# Bohm speed with Boltzmann negative ions: limits and scaling

Negative ions change both the speed at which positive ions must enter a sheath and the potential drop that gives them this speed. This page derives the two results, finds their limits and applies them to a model hydrogen plasma above a wafer, with $\mathrm{H^-}$ as the negative ion.

## Premises and conventions

- Temperatures are energies: $T$ stands for $k_BT$.
- Electrons and singly charged negative ions follow Boltzmann's law with temperatures $T_e$ and $T_-$. We write $\gamma=T_e/T_-$ and take $\gamma>1$.
- There is one species of cold, singly charged positive ion, of mass $M$.
- The bulk (index 0) has potential zero, and the sheath edge (index $s$) has potential $-V_s$, with $V_s>0$.
- The plasma is quasi-neutral up to the edge, and the sheath is collisionless and free of ionization.
- The density ratios are $\alpha_0=n_{-0}/n_{e0}$ and $\alpha_s=n_{-s}/n_{es}$.

## Dimensional analysis

The edge speed $u_B$ can depend on $M$, $T_e$, $T_-$, $n_{es}$ and $n_{-s}$. These six quantities involve three dimensions, so three groups remain:

$$\frac{Mu_B^2}{T_e}=b(\gamma,\alpha_s).$$

The vacuum permittivity is absent because the criterion below needs the sign of the space charge and not its size.

## The edge speed

Let $\chi$ be the further potential drop beyond the edge, in units of $T_e/e$. For ions entering at speed $u$, energy and flux conservation give $n_+=n_{+s}(1+2\chi T_e/Mu^2)^{-1/2}$. With $n_{+s}=n_{es}(1+\alpha_s)$, the charge density to first order in $\chi$ is

$$\frac{\rho}{e\,n_{es}}=\left[1+\gamma\alpha_s-(1+\alpha_s)\frac{T_e}{Mu^2}\right]\chi .$$

Poisson's equation reads $\chi''=e\rho/(\varepsilon_0T_e)$. A negative bracket makes $\chi$ oscillate in space, so a monotonic sheath requires a bracket that is not negative. Equality defines the Bohm speed:

$$u_B^2=\frac{T_e}{M}\,b,\qquad b=\frac{1+\alpha_s}{1+\gamma\alpha_s}.$$

### Limits at given $\alpha_s$

Expanding $b$ in each parameter, with the other fixed, gives:

| Limit | $b$ with its leading correction |
|---|---|
| $\alpha_s\to0$ | $1-(\gamma-1)\alpha_s$ |
| $\alpha_s\to\infty$ | $\dfrac1\gamma+\dfrac{\gamma-1}{\gamma^2\alpha_s}$ |
| $\gamma\to1$ | $1-(\gamma-1)\dfrac{\alpha_s}{1+\alpha_s}$ |
| $\gamma\to\infty$ | $\dfrac{1+\alpha_s}{\gamma\alpha_s}\left(1-\dfrac1{\gamma\alpha_s}\right)$ |

The speed thus runs from $\sqrt{T_e/M}$ to $\sqrt{T_-/M}$ as $\alpha_s$ grows.

There are two crossovers. The denominator of $b$ changes character at $\alpha_s=1/\gamma$, where $b$ is the arithmetic mean of its end values 1 and $1/\gamma$. The numerator changes at $\alpha_s=1$. For $\gamma\gg1$ the interval $1/\gamma\ll\alpha_s\ll1$ has the power law $b\simeq1/(\gamma\alpha_s)$. At $\alpha_s=1/\sqrt\gamma$, $b$ equals the geometric mean $1/\sqrt\gamma$ of its end values.

## Closing the problem from the bulk

Now assume that the positive ions fall freely from rest in the bulk, so that $eV_s=Mu_B^2/2$. With $\eta=eV_s/T_e$, this and the two Boltzmann laws give

$$\eta=\frac{1+\alpha_s}{2(1+\gamma\alpha_s)},\qquad \alpha_s=\alpha_0e^{-(\gamma-1)\eta}.$$

The mass has dropped out of $V_s$. At fixed $\gamma$ and $\alpha_0$, $V_s\propto T_e$ and $u_B\propto\sqrt{T_e/M}$.

### When there are several solutions

Each $\alpha_s$ belongs to one bulk ratio, $\alpha_0=\alpha_s\exp[(\gamma-1)\eta(\alpha_s)]$. Its logarithmic slope is

$$\frac{d\ln\alpha_0}{d\ln\alpha_s}=1-\frac{(\gamma-1)^2\alpha_s}{2(1+\gamma\alpha_s)^2}.$$

The factor $\alpha_s/(1+\gamma\alpha_s)^2$ is largest at $\alpha_s=1/\gamma$, where it equals $1/(4\gamma)$. The slope therefore becomes negative somewhere if $(\gamma-1)^2>8\gamma$, or $\gamma^2-10\gamma+1>0$. For $\gamma>1$ this means

$$\gamma>\gamma_c=5+\sqrt{24},$$

which is 9.90. The slope then vanishes at

$$\alpha_\pm=\frac{(\gamma-1)^2-4\gamma\pm(\gamma-1)\sqrt{\gamma^2-10\gamma+1}}{4\gamma^2}.$$

Let $A_{\rm low}=\alpha_0(\alpha_+)$ and $A_{\rm high}=\alpha_0(\alpha_-)$. There are three edge potentials for $A_{\rm low}<\alpha_0<A_{\rm high}$, and one outside the closed interval.

The plot below shows $\alpha_0$ against $\alpha_s$ for $\gamma$ = 5, $\gamma_c$ and 20. The lowest $\gamma$ gives a curve that rises throughout, and at $\gamma_c$ the curve is level at a single point. For the highest $\gamma$ it falls between $\alpha_-$ and $\alpha_+$, so each $\alpha_0$ between the two horizontal lines belongs to three values of $\alpha_s$.

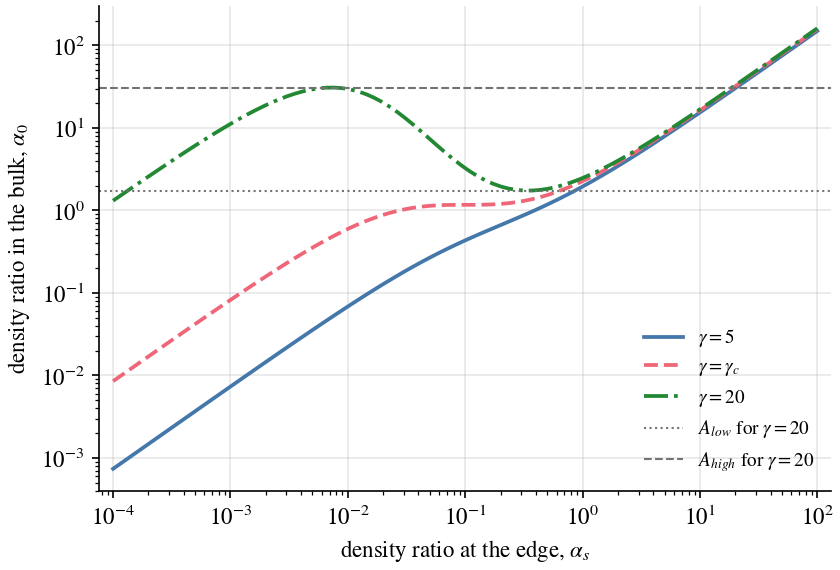

At $\gamma=\gamma_c$ the window shrinks to the point $\alpha_0=e^{\sqrt6}/\gamma_c$, or 1.17, with $\eta$ = 0.275.

### Limits at given $\alpha_0$

**Small $\alpha_0$.** To lowest order $\eta=1/2$, hence $\alpha_s=\alpha_0e^{-(\gamma-1)/2}$. Inserting this in the small-$\alpha_s$ form gives

$$\eta\simeq\frac12-\frac{\gamma-1}{2}\,\alpha_0e^{-(\gamma-1)/2}.$$

**Large $\alpha_0$.** Now $\eta=1/(2\gamma)$ to lowest order, and the same step gives

$$\eta\simeq\frac1{2\gamma}+\frac{\gamma-1}{2\gamma^2\alpha_0}\,e^{(\gamma-1)/(2\gamma)}.$$

**$\gamma\to1$.** Here $\alpha_s\to\alpha_0$, so $\eta\simeq\frac12-\frac{(\gamma-1)\alpha_0}{2(1+\alpha_0)}$.

**$\gamma\to\infty$.** One root tends to $\eta=1/2$, with the correction given under small $\alpha_0$. For others, set $\eta=y/\gamma$, which measures the drop in units of $T_-/e$. The leading equation is

$$e^{y_0}=\alpha_0(2y_0-1).$$

The ratio $e^{y_0}/(2y_0-1)$ has its minimum $\frac12e^{3/2}$ at $y_0=3/2$, so two such roots exist for $\alpha_0>\frac12e^{3/2}$. Expanding to the next order in $1/\gamma$ gives

$$y\simeq y_0+\frac{3y_0(2y_0-1)}{\gamma(2y_0-3)}.$$

### Where the crossovers lie

For $\gamma<\gamma_c$ the change is smooth. Its midpoint, $\eta=(1+1/\gamma)/4$, lies at $\alpha_s=1/\gamma$, which means $\alpha_0=\gamma^{-1}e^{(\gamma-1/\gamma)/4}$. The slope there,

$$\frac{d\eta}{d\ln\alpha_0}=-\frac{\gamma-1}{10\gamma-\gamma^2-1},$$

diverges as $\gamma\to\gamma_c$.

For $\gamma>\gamma_c$ the crossover is the window itself. Expanding $\alpha_\pm$ for large $\gamma$ gives $\alpha_+\simeq\frac12-3/\gamma$ and $\alpha_-\simeq(2/\gamma^2)(1+6/\gamma)$, and therefore

$$A_{\rm low}\simeq\frac{e^{3/2}}2\left(1-\frac9{2\gamma}\right),\qquad A_{\rm high}\simeq\frac{2}{\gamma^2}e^{(\gamma-3)/2}\left(1+\frac4\gamma\right).$$

The lower end tends to a constant, while the upper end grows exponentially.

### Which root is met first

A freely falling ion has $Mu^2=2\eta T_e$ at every point, if $\eta$ now denotes the local drop. At $\eta=0$ the Bohm inequality fails. On the way from the bulk to the wall it is first met at the smallest root. If the edge is placed there, lowering $\alpha_0$ through $A_{\rm low}$ makes $V_s$ jump upward to the branch with $\alpha_s<\alpha_-$.

## Numbers for the hydrogen plasma

The electron temperature is 1 eV. The model assumes $T_-$ = 0.05 eV for $\mathrm{H^-}$, a bulk ratio $\alpha_0$ = 5, and $\mathrm{H_3^+}$ of mass 3.024 amu as the positive ion. Then $\gamma$ = 20, which exceeds $\gamma_c$. At this $T_e$, several solutions require $T_-$ below 0.101 eV.

The window runs from $A_{\rm low}$ = 1.74 to $A_{\rm high}$ = 30.9. The large-$\gamma$ forms give 1.74 and 29.5. The assumed $\alpha_0$ lies inside, so there are three roots:

| Root | $\alpha_s$ | $\eta$ | $V_s$ (V) | $u_B$ (m/s) |
|---|---|---|---|---|
| first | 2.63 | 0.0339 | 0.0339 | 1470 |
| second | 0.0681 | 0.226 | 0.226 | 3800 |
| third | 4.02 × 10⁻⁴ | 0.496 | 0.496 | 5630 |

The large-$\alpha_0$ form gives $\eta$ = 0.0326 for the first root, and the small-$\alpha_0$ form gives 0.4964 for the third, against 0.4962 from the full equation.

The limiting speeds are $\sqrt{T_e/M}$ = 5650 m/s and $\sqrt{T_-/M}$ = 1260 m/s. With the edge at the first root, the model's positive ions enter the sheath at less than half the speed they would have without negative ions.